# How to read an error plot with a logarithmic axis

Coupled-cluster (CCSD) calculations find their doubles amplitudes, the weights of two-electron excitations, by repeated updates. The plot below follows two kinds of error in these amplitudes for LiH in a minimal basis. The factors per cycle were calculated; the starting sizes were chosen.

**1. The axis.** Labelled ticks are three decades apart, so each step up from one to the next means a factor of 1000. A straight line means that the error is multiplied by the same factor in every cycle.

**2. The dashed line.** It falls by about 1.9 decades in 16 cycles, or 0.12 per cycle. The factor is $10^{-0.12} \approx 0.76$: each update removes about a quarter of this error.

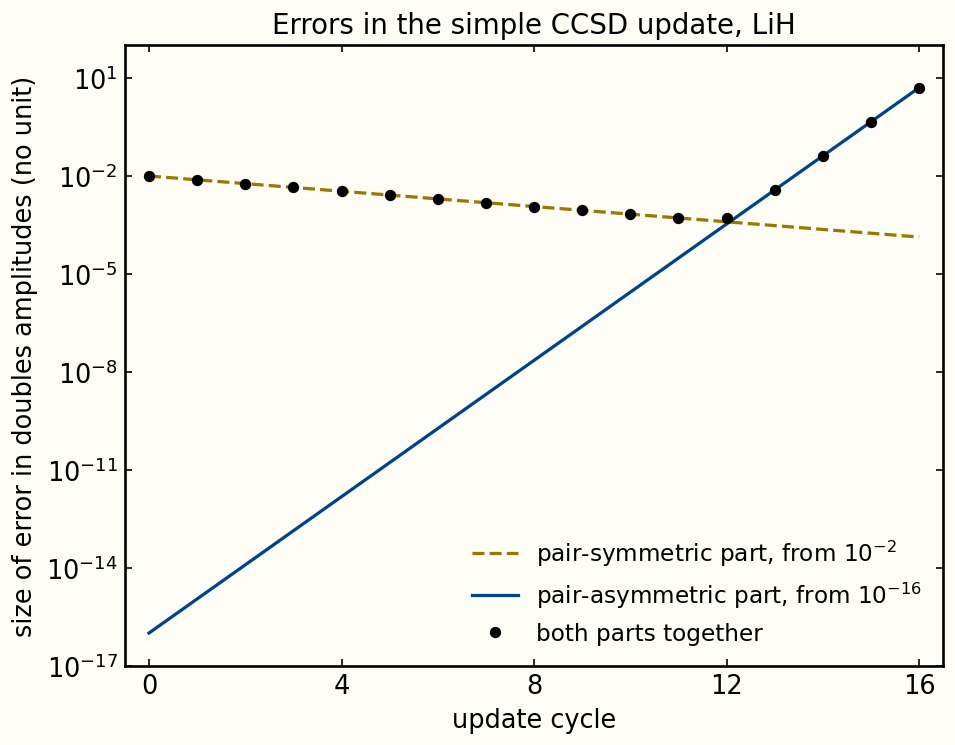

**3. The solid line.** Count the decades it climbs from end to end and divide by 16. You should get about 1.04, a factor of 11 per cycle. This error makes an amplitude change when its two excitations are swapped, which should make no difference. Rounding can seed it, and the update amplifies it if the program multiplies the stored amplitudes by the whole electronic energy.

**4. The crossing.** The lines start 14 decades apart and approach by $1.04 + 0.12 = 1.16$ decades per cycle. Work out $14/1.16$ and check it against the crossing.

**5. The dots.** They show both errors together. On a logarithmic axis, the larger part almost hides the smaller one, so the dots follow first one line, then the other. Only near the crossing do both count: find the dot that sits visibly above both lines.

Now cover everything to the right of cycle 10. The dots alone look like steady convergence, although the growing error is already there.

**6. Using the slopes.** Would higher precision help? Start the solid line a million times lower, and the crossing moves by only $6/1.16 \approx 5$ cycles. A lower start buys time, but the slope stays. The cure is to restore the swap symmetry in every cycle, which removes the solid line's error before it can build up.